\section*{Cd diffusion into InP: front depth and phosphorus pressure}

An InP crystal fills the half-space $x>0$ and is held at a temperature $T$. From the time $t=0$ its surface faces a vapour in which two separate reservoirs fix the partial pressure $P_{\mathrm{Cd}}$ of Cd atoms and the partial pressure $P_{\mathrm{P_4}}$ of phosphorus tetramers. The problems on this page show that, in the model below, the phosphorus pressure changes how much Cd enters the crystal but not how deep it goes. Each problem uses the results before it.

\subsection*{Premises and conventions}

Concentrations are numbers per volume, $q$ is the elementary charge, $k_B$ is Boltzmann's constant and $\phi$ is the electrostatic potential. A flux is positive when it points into the crystal.

\begin{enumerate}
\item Cd takes two forms: an immobile acceptor $\mathrm{Cd}_s^-$ on an In site, of concentration $C_s$, and a mobile interstitial donor $\mathrm{Cd}_i^+$, of concentration $C_i$ and constant diffusivity $D_i$. At $t=0$ the crystal contains no Cd.
\item The gases are ideal, the defects are dilute and the holes, of concentration $p$, are nondegenerate. The law of mass action therefore holds with constants that depend on $T$ alone. No second condensed phase forms on the crystal.
\item All defect reactions are in local equilibrium, and the surface is in equilibrium with the vapour. At every depth the neutral In vacancies $V_{\mathrm{In}}^0$ keep the equilibrium concentration $V$ set by the phosphorus vapour.
\item The holes stay in equilibrium with the potential, so that $p\propto\exp(-q\phi/k_BT)$. The crystal is locally neutral, and the charges counted are the holes and the two forms of Cd: $p+C_i=C_s$.
\item The interstitials are a small minority, $C_i\ll C_s$. We thus put both $p$ and the total Cd concentration equal to $C_s$. Problem 7 drops this premise.
\end{enumerate}

\subsection*{Problem 1. What the vapour fixes at the surface}

Find the surface concentration $C_0$ of acceptors and the ratio $r$ of interstitials to acceptors at the surface as functions of the two pressures.

\paragraph{Solution.}
A phosphorus atom taken from the vapour onto a new lattice site brings with it an empty In site. The phosphorus sublattice has unit activity, so
\begin{equation}
\tfrac14\,\mathrm{P_4(g)}\rightleftharpoons \mathrm{P_P}+V_{\mathrm{In}}^0,
\qquad V=K_V\,P_{\mathrm{P_4}}^{1/4}.
\label{eq:vac}
\end{equation}
No carrier takes part in this reaction, and $V$ is therefore independent of the doping.

For Cd we introduce the local fugacity $f(x,t)$, the pressure of Cd vapour with which the crystal at depth $x$ would be in equilibrium. Local equilibrium means that both forms of Cd have the same $f$:
\begin{align}
\mathrm{Cd(g)}+V_{\mathrm{In}}^0&\rightleftharpoons \mathrm{Cd}_s^-+h^+,
& C_s\,p&=K_s V f,
\label{eq:sub}\\
\mathrm{Cd(g)}+h^+&\rightleftharpoons \mathrm{Cd}_i^+,
& C_i&=K_i\,f\,p.
\label{eq:int}
\end{align}
The difference of these reactions is the exchange $\mathrm{Cd}_i^++V_{\mathrm{In}}^0\rightleftharpoons\mathrm{Cd}_s^-+2h^+$, by which a mobile atom comes to rest.

At the surface $f=P_{\mathrm{Cd}}$. With $p=C_s$, Eqs.~\eqref{eq:vac} and \eqref{eq:sub} give $C_0^2=K_sK_VP_{\mathrm{Cd}}P_{\mathrm{P_4}}^{1/4}$, that is
\begin{equation}
C_0=(K_sK_V)^{1/2}\,P_{\mathrm{Cd}}^{1/2}\,P_{\mathrm{P_4}}^{1/8}.
\label{eq:C0}
\end{equation}
Equation~\eqref{eq:int} gives
\begin{equation}
r=\frac{C_i(0,t)}{C_0}=K_i\,P_{\mathrm{Cd}}.
\label{eq:r}
\end{equation}
More phosphorus makes more vacancies, hence more acceptors and more holes. The added holes raise the concentration of positive interstitials by the same factor as that of the acceptors, and the ratio $r$ stays where it was. Premise 5 is the condition $r\ll1$.

\subsection*{Problem 2. The effective diffusivity}

Write the Cd flux as $J=-D_{\mathrm{eff}}\,\partial_xC_s$, including the drift of the interstitials in the built-in field, and express $D_{\mathrm{eff}}$ through the reduced concentration $u=C_s/C_0$.

\paragraph{Solution.}
Since $V$ is uniform and $p=C_0u$, Eqs.~\eqref{eq:sub} and \eqref{eq:int} become
\begin{equation}
f=P_{\mathrm{Cd}}\,u^2,\qquad C_i=r\,C_0\,u^3.
\label{eq:interior}
\end{equation}
The interstitials carry the whole flux. The Nernst--Planck equation for dilute particles of charge $+q$ reads
\begin{equation}
J=-D_i\left(\partial_xC_i+\frac{q}{k_BT}\,C_i\,\partial_x\phi\right).
\label{eq:NP}
\end{equation}
By premise 4, $(q/k_BT)\,\partial_x\phi=-\partial_x\ln p$. The two terms then combine into one derivative:
\begin{equation}
J=-D_i\,p\,\partial_x\!\left(\frac{C_i}{p}\right)=-D_iK_i\,p\,\partial_xf .
\label{eq:flux}
\end{equation}
Inserting $p=C_0u$ and $f=P_{\mathrm{Cd}}u^2$ gives $J=-2D_iK_iP_{\mathrm{Cd}}\,u^2\,\partial_xC_s$. Hence
\begin{equation}
D_{\mathrm{eff}}=D_s\,u^2,\qquad D_s=2D_i\,r=2D_iK_i\,P_{\mathrm{Cd}}.
\label{eq:Ds}
\end{equation}
This is the square law: the diffusivity is proportional to the square of the local concentration. Its surface value $D_s$ contains the Cd pressure and no phosphorus pressure.

The factor 2 can be traced term by term. The gradient term of Eq.~\eqref{eq:NP}, applied to $C_i\propto u^3$, contributes $3D_iru^2$ to $D_{\mathrm{eff}}$. Where $p$ falls with depth, $\phi$ rises, so the field points to the surface and pulls the positive interstitials back. This drift contributes $-D_iru^2$ and cancels one third of the gradient term.

\subsection*{Problem 3. The shape and position of the front}

Conservation of Cd, $\partial_tC_s=-\partial_xJ$, gives
\begin{equation}
\partial_tu=D_s\,\partial_x\!\left(u^2\,\partial_xu\right),
\qquad u(0,t)=1,\qquad u(x,0)=0 .
\label{eq:pde}
\end{equation}
Construct a similarity solution that ends at a finite depth $x_f$, and find that depth.

\paragraph{Solution.}
Let $u$ depend on $\xi=x/\sqrt{D_st}$. With a prime for the derivative of a function with respect to its own argument, Eq.~\eqref{eq:pde} becomes
\begin{equation}
-\tfrac12\,\xi\,u'=\left(u^2u'\right)' .
\label{eq:ode}
\end{equation}
Suppose that $u$ vanishes at $\xi=\xi_f$ and is zero beyond. We measure the fractional distance back from this front by $s$ and introduce a function $g$ through
\begin{equation}
s=1-\frac{\xi}{\xi_f},\qquad u=\xi_f\sqrt{g(s)} .
\label{eq:gdef}
\end{equation}
The left side of Eq.~\eqref{eq:ode} is then $\xi_f(1-s)g'/(4\sqrt g)$, and the right side is $\xi_f(2gg''+g'^2)/(4\sqrt g)$. The unknown $\xi_f$ drops out:
\begin{equation}
2gg''+g'^2=(1-s)\,g',\qquad g(0)=0 .
\label{eq:g}
\end{equation}
Insert the power series $g=a_1s+a_2s^2+\dots$. The terms free of $s$ give $a_1^2=a_1$. If $a_1$ were zero and the series began with $s^k$, $k\ge2$, the right side would begin with $s^{k-1}$ and the left side with $s^{2k-2}$, so they could not match. Thus $a_1=1$, and the next four orders give
\begin{equation}
\begin{aligned}
6a_2&=-1, & 15a_3&=-2a_2-8a_2^2,\\
28a_4&=-3a_3-28a_2a_3,\qquad & 45a_5&=-4a_4-44a_2a_4-21a_3^2 .
\end{aligned}
\end{equation}
Solving these in turn,
\begin{equation}
g(s)=s-\frac{s^2}{6}+\frac{s^3}{135}+\frac{s^4}{2268}+\frac{s^5}{141750}+\dots
\label{eq:series}
\end{equation}
The surface lies at $s=1$, where $u=1$ requires $\xi_f=g(1)^{-1/2}$. Keeping two, three, four and five terms gives $\xi_f=1.0954$, $1.0906$, $1.0903$ and $1.0903$. We use five terms from here on, so that
\begin{equation}
x_f=\xi_f\sqrt{D_st},\qquad \xi_f=1.090.
\label{eq:xf}
\end{equation}
Near the front $u\simeq\xi_f\sqrt s$, and the profile meets the axis with a vertical tangent. The flux, which is proportional to $u^2u'$, vanishes there as $\sqrt s$. Joining the profile to $u=0$ beyond $x_f$ therefore neither creates nor removes Cd.

\subsection*{Problem 4. The dose, and two checks on the series}

Find the dose $Q$, the number of Cd atoms taken up per area. Derive two integral relations from Eq.~\eqref{eq:ode} and test the truncated series against them.

\paragraph{Solution.}
Integrating the profile over depth,
\begin{equation}
Q=\eta\,C_0\sqrt{D_st},\qquad
\eta=\int_0^{\xi_f}u\,d\xi=\xi_f^2\int_0^1\sqrt{g}\,ds .
\label{eq:dose}
\end{equation}
Quadrature of Eq.~\eqref{eq:series} gives $\eta=0.753$.

For the first relation, integrate Eq.~\eqref{eq:ode} from $0$ to $\xi_f$. After an integration by parts the left side is $\eta/2$. The right side is $-u'(0)=\xi_fg'(1)/2$, because the flux vanishes at the front. Hence $\eta=\xi_fg'(1)$, which says that the dose equals what has crossed the surface. The series gives $\xi_fg'(1)=0.753$.

For the second relation, multiply Eq.~\eqref{eq:ode} by $\xi$ before integrating. Integration by parts on both sides yields
\begin{equation}
\int_0^{\xi_f}\xi\,u\,d\xi=-\int_0^{\xi_f}u^2u'\,d\xi=\frac13 .
\end{equation}
In terms of $g$ the left side is $\xi_f^3\int_0^1(1-s)\sqrt g\,ds$, for which the series gives $0.33333$.

\subsection*{Problem 5. The pressure laws}

Collect the dependence of depth, surface concentration and dose on the two pressures and on time, at fixed temperature.

\paragraph{Solution.}
Equations~\eqref{eq:Ds} and \eqref{eq:xf} give the central result,
\begin{equation}
\boxed{\;x_f=\xi_f\sqrt{2D_iK_i\,P_{\mathrm{Cd}}\,t}\;}
\label{eq:main}
\end{equation}
while Eqs.~\eqref{eq:C0} and \eqref{eq:dose} give
\begin{equation}
C_0\propto P_{\mathrm{Cd}}^{1/2}P_{\mathrm{P_4}}^{1/8},\qquad
Q\propto P_{\mathrm{Cd}}\,P_{\mathrm{P_4}}^{1/8}\,t^{1/2}.
\label{eq:laws}
\end{equation}
Under premises 1 to 5 the front depth scales as $(P_{\mathrm{Cd}}t)^{1/2}$ and is independent of $P_{\mathrm{P_4}}$. A change of phosphorus pressure multiplies the whole profile $C_s(x,t)$ by one factor.

To see what cancels, write the diffusivity as a function of the concentration itself. Equations~\eqref{eq:C0} and \eqref{eq:Ds} give
\begin{equation}
D_{\mathrm{eff}}=\frac{2D_iK_i}{K_sK_V}\,\frac{C_s^2}{P_{\mathrm{P_4}}^{1/4}} .
\label{eq:DofC}
\end{equation}
At a given $C_s$, phosphorus slows the diffusion as $P_{\mathrm{P_4}}^{-1/4}$, because the added vacancies leave a smaller share of the Cd mobile. At the surface, however, $C_s^2$ itself grows as $P_{\mathrm{P_4}}^{1/4}$, and the two powers cancel. The derivation used no property of Cd or InP beyond the premises, so it carries over to Zn in an arsenide that obeys them, with $P_{\mathrm{Zn}}$ and $P_{\mathrm{As_4}}$ as the two pressures.

\subsection*{Problem 6. Other charge states of the interstitial}

Give the interstitial the charge $+mq$, with $m=0,1,2,\dots$, and keep the other premises. For which $m$ does the phosphorus pressure drop out of the depth?

\paragraph{Solution.}
The interstitial now forms by $\mathrm{Cd(g)}+mh^+\rightleftharpoons\mathrm{Cd}_i^{m+}$, so that $C_i=K_mfp^m$. Equation~\eqref{eq:sub} is unchanged, and so are $C_0$ and the relation $f=P_{\mathrm{Cd}}u^2$. The drift term of Eq.~\eqref{eq:NP} gains a factor $m$, which gives
\begin{equation}
J=-D_i\,p^m\,\partial_x\!\left(\frac{C_i}{p^m}\right)=-D_iK_m\,p^m\,\partial_xf .
\end{equation}
It follows that
\begin{equation}
D_{\mathrm{eff}}=D_s^{(m)}u^{m+1},\qquad
D_s^{(m)}=2D_iK_m\,P_{\mathrm{Cd}}\,C_0^{\,m-1}.
\end{equation}
The diffusion equation for $u$ contains the pressures through $D_s^{(m)}$ alone, and its similarity solution is a function of $x/(D_s^{(m)}t)^{1/2}$. The depth $x_u$ at which $u$ has any fixed value therefore scales as
\begin{equation}
x_u\propto P_{\mathrm{Cd}}^{(m+1)/4}\,P_{\mathrm{P_4}}^{(m-1)/16}\,t^{1/2}.
\label{eq:general}
\end{equation}
The phosphorus exponent vanishes for $m=1$ and for no other charge. Raising $P_{\mathrm{P_4}}$ makes the profile shallower for a neutral interstitial and deeper for a doubly charged one. Within this family of models, the square law and the cancellation both single out $m=1$.

\subsection*{Problem 7. Dropping the premise of few interstitials}

Return to $m=1$ and drop premise 5. The interstitials now compensate some acceptors and also count in the total concentration $C=C_s+C_i$. Does the cancellation survive?

\paragraph{Solution.}
Let $y=f/P_{\mathrm{Cd}}$, and keep $C_0$ and $r=K_iP_{\mathrm{Cd}}$ as abbreviations for the pressure expressions in Eqs.~\eqref{eq:C0} and \eqref{eq:r}. Equation~\eqref{eq:int} gives $C_i=ryp$, and neutrality gives $C_s=(1+ry)\,p$. Equation~\eqref{eq:sub} becomes $(1+ry)\,p^2=C_0^2\,y$. Hence
\begin{equation}
p=C_0H(y),\qquad C=C_0\,(1+2ry)\,H(y),\qquad
H(y)=\sqrt{\frac{y}{1+ry}} .
\end{equation}
Equation~\eqref{eq:flux} did not use premise 5, so $J=-D_i\,r\,C_0H\,\partial_xy$. In the conservation law $\partial_tC=-\partial_xJ$ the factor $C_0$ divides out:
\begin{equation}
\partial_t\big[(1+2ry)H\big]=D_i\,r\,\partial_x\big(H\,\partial_xy\big),
\qquad y(0,t)=1,\quad y(x,0)=0 .
\end{equation}
Neither this equation nor its boundary conditions contain $P_{\mathrm{P_4}}$. The depth at which $y$ reaches zero is thus independent of the phosphorus pressure for any $r$.

The dependence on the Cd pressure does change. With $H'/H=1/[2y(1+ry)]$, the diffusivity $-J/\partial_xC$ has the surface value
\begin{equation}
D_s^{\mathrm{full}}=2D_i\,r\;\frac{1+r}{1+6r+4r^2}.
\label{eq:full}
\end{equation}
This reduces to Eq.~\eqref{eq:Ds} for $r\ll1$. Premise 5 is needed for the proportionality of $D_s$ to $P_{\mathrm{Cd}}$, whereas the cancellation follows from premises 1 to 4.

\subsection*{Problem 8. Why the reservoirs must be separate}

Restore premise 5, and suppose that the Cd comes from a source solid of composition $\mathrm{Cd_3P_2}$, held at a fixed temperature and in equilibrium with the same vapour. How do $x_f$ and $C_0$ now respond to the phosphorus pressure?

\paragraph{Solution.}
The equilibrium $\mathrm{Cd_3P_2(s)}\rightleftharpoons3\,\mathrm{Cd(g)}+\tfrac12\,\mathrm{P_4(g)}$ fixes the product $P_{\mathrm{Cd}}^3P_{\mathrm{P_4}}^{1/2}$, so that $P_{\mathrm{Cd}}\propto P_{\mathrm{P_4}}^{-1/6}$. Equations~\eqref{eq:main} and \eqref{eq:laws} still hold, and they give
\begin{equation}
x_f\propto P_{\mathrm{P_4}}^{-1/12},\qquad
C_0\propto P_{\mathrm{P_4}}^{-1/12+1/8}=P_{\mathrm{P_4}}^{1/24}.
\end{equation}
With this source, added phosphorus makes the front shallower by lowering the Cd pressure. The cancellation is a statement at fixed $P_{\mathrm{Cd}}$, which is the condition that a separate Cd reservoir supplies.

\subsection*{Problem 9. Four runs of Cd into InP}

With separate reservoirs, four InP samples are each diffused for $t=3600$~s at $T=900$~K. The Cd pressure is $100$ or $400$~Pa and the phosphorus pressure is $1000$ or $10^{5}$~Pa. Run A uses the lower value of each, written $P_{\mathrm{Cd}}^{A}$ and $P_{\mathrm{P_4}}^{A}$.

Take three assumed model parameters at this temperature: $D_i=10^{-8}$~cm$^2$/s, $K_i=10^{-5}$~Pa$^{-1}$, and a surface concentration $C_0^{A}=10^{18}$~cm$^{-3}$ in run A, which fixes $K_sK_V$. All numbers that follow are results of this model. (a) Find $r$, $C_0$, $x_f$ and $Q$ for each run. (b) Compare the effect of the phosphorus pressure with that for other charge states. (c) Evaluate the terms dropped by premise 5 and by local neutrality.

\paragraph{Solution.}
(a) Equation~\eqref{eq:C0}, referred to run A, reads
\begin{equation}
C_0=C_0^{A}\left(\frac{P_{\mathrm{Cd}}}{P_{\mathrm{Cd}}^{A}}\right)^{1/2}
\left(\frac{P_{\mathrm{P_4}}}{P_{\mathrm{P_4}}^{A}}\right)^{1/8}.
\label{eq:C0ref}
\end{equation}
Equation~\eqref{eq:Ds} gives $D_s=2.00 \times 10^{-11}$~cm$^2$/s at the lower Cd pressure and $D_s=8.00 \times 10^{-11}$~cm$^2$/s at the higher. Equations~\eqref{eq:r}, \eqref{eq:dose} and \eqref{eq:main} complete the table.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Run & $P_{\mathrm{Cd}}$ (Pa) & $P_{\mathrm{P_4}}$ (Pa) & $r$ & $C_0$ (cm$^{-3}$) & $x_f$ ($\mu$m) & $Q$ (cm$^{-2}$)\\
\hline
A & $100$ & $1000$ & $0.0010$ & $1.00 \times 10^{18}$ & $2.93$ & $2.02 \times 10^{14}$\\
B & $100$ & $10^{5}$ & $0.0010$ & $1.78 \times 10^{18}$ & $2.93$ & $3.59 \times 10^{14}$\\
C & $400$ & $1000$ & $0.0040$ & $2.00 \times 10^{18}$ & $5.85$ & $8.08 \times 10^{14}$\\
D & $400$ & $10^{5}$ & $0.0040$ & $3.56 \times 10^{18}$ & $5.85$ & $1.44 \times 10^{15}$\\
\hline
\end{tabular}
\end{center}

From A to B, and from C to D, the added phosphorus raises the surface concentration and the dose by a factor of $1.78$ and leaves the front in place. From A to C the fourfold Cd pressure doubles both the surface concentration and the depth, and so quadruples the dose.

The similarity solution of Problem 3, scaled with the $C_0$ and $x_f$ of the table, gives the profiles $C_s(x)$ plotted here for the four runs at $t=3600$~s and $T=900$~K. Raising $P_{\mathrm{P_4}}$ from $1000$ to $10^{5}$~Pa multiplies a whole profile by one factor, so that A and B end at the same depth, as do C and D. Raising $P_{\mathrm{Cd}}$ from $100$ to $400$~Pa moves this common front from $2.93$ to $5.85$~$\mu$m.

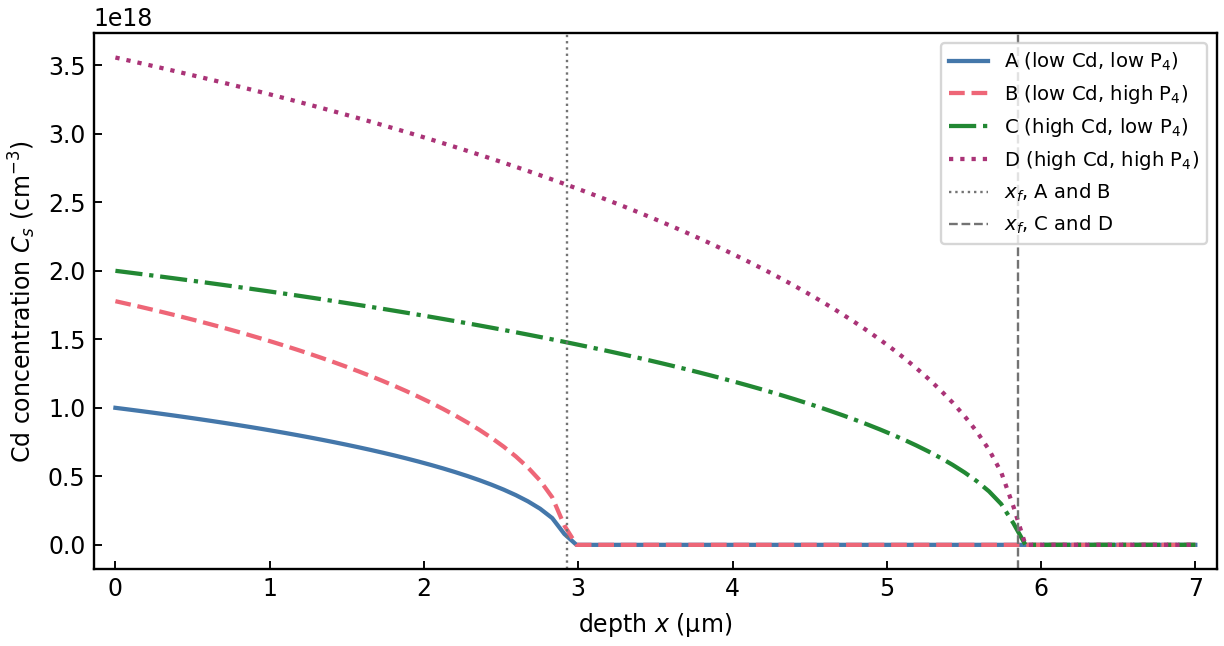

(b) By Eq.~\eqref{eq:general}, the depth in run B divided by that in run A would be $0.750$ for $m=0$ and $1.33$ for $m=2$, against 1 for $m=1$. The surface concentration rises by the same factor in all three cases. It is therefore the depth ratio that distinguishes the charge states.

(c) At the higher Cd pressure, where $r$ is larger, Eq.~\eqref{eq:full} lies $2.0$ percent below Eq.~\eqref{eq:Ds}.

For neutrality, Poisson's equation gives the space charge $\rho=-\varepsilon\varepsilon_0\,\partial_x^2\phi$ that the built-in field requires, where $\varepsilon$ is the static dielectric constant and $\varepsilon_0$ the vacuum permittivity. With premise 4, its ratio to the hole charge is
\begin{equation}
\frac{\rho}{qp}=L_D^2\,\frac{\partial_x^2\ln u}{u},\qquad
L_D^2=\frac{\varepsilon\varepsilon_0k_BT}{q^2C_0}.
\end{equation}
For InP we take $\varepsilon=12.34$ (compiled room-temperature value, Rakita 2019) and assume that it holds at $T$. In run A the Debye length is then $L_D=7.27$~nm, and Eq.~\eqref{eq:series} gives $|\rho|/qp=3.1 \times 10^{-6}$ at the surface. Near the front, where $u\simeq\xi_f\sqrt s$, the ratio has the magnitude $L_D^2/(2\xi_fx_f^2s^{5/2})$. It reaches 1 at
\begin{equation}
s_*=\left(\frac{L_D^2}{2\xi_fx_f^2}\right)^{2/5}.
\end{equation}
In run A the required space charge thus exceeds the hole charge within the last $s_*x_f=18$~nm of the profile, or $0.60$ percent of its depth.

\subsection*{Problem 10. Setting the two reservoirs}

With the model parameters of Problem 9, find the pressures that put the Cd front in InP at $x_f=4$~$\mu$m after $t=3600$~s, with $C_0=1.5 \times 10^{18}$~cm$^{-3}$. Then raise the surface concentration to $2 \times 10^{18}$~cm$^{-3}$ at the same depth and time.

\paragraph{Solution.}
Because the depth does not involve the phosphorus pressure, the two conditions can be solved one after the other. Equation~\eqref{eq:main} fixes the Cd pressure,
\begin{equation}
P_{\mathrm{Cd}}=\frac{x_f^2}{2\xi_f^2D_iK_i\,t}=187\ \mathrm{Pa},
\end{equation}
for which $r=0.0019$. Equation~\eqref{eq:C0ref} then fixes the phosphorus pressure,
\begin{equation}
P_{\mathrm{P_4}}=P_{\mathrm{P_4}}^{A}
\left(\frac{C_0}{C_0^{A}}\right)^{8}
\left(\frac{P_{\mathrm{Cd}}^{A}}{P_{\mathrm{Cd}}}\right)^{4}
=2100\ \mathrm{Pa}.
\end{equation}
For the higher surface concentration, the Cd reservoir and the time stay as they are, and the phosphorus pressure is raised by a factor of $9.99$, to $2.10 \times 10^{4}$~Pa. The dose grows from $4.14 \times 10^{14}$ to $5.53 \times 10^{14}$~cm$^{-2}$, and the front remains at $4$~$\mu$m.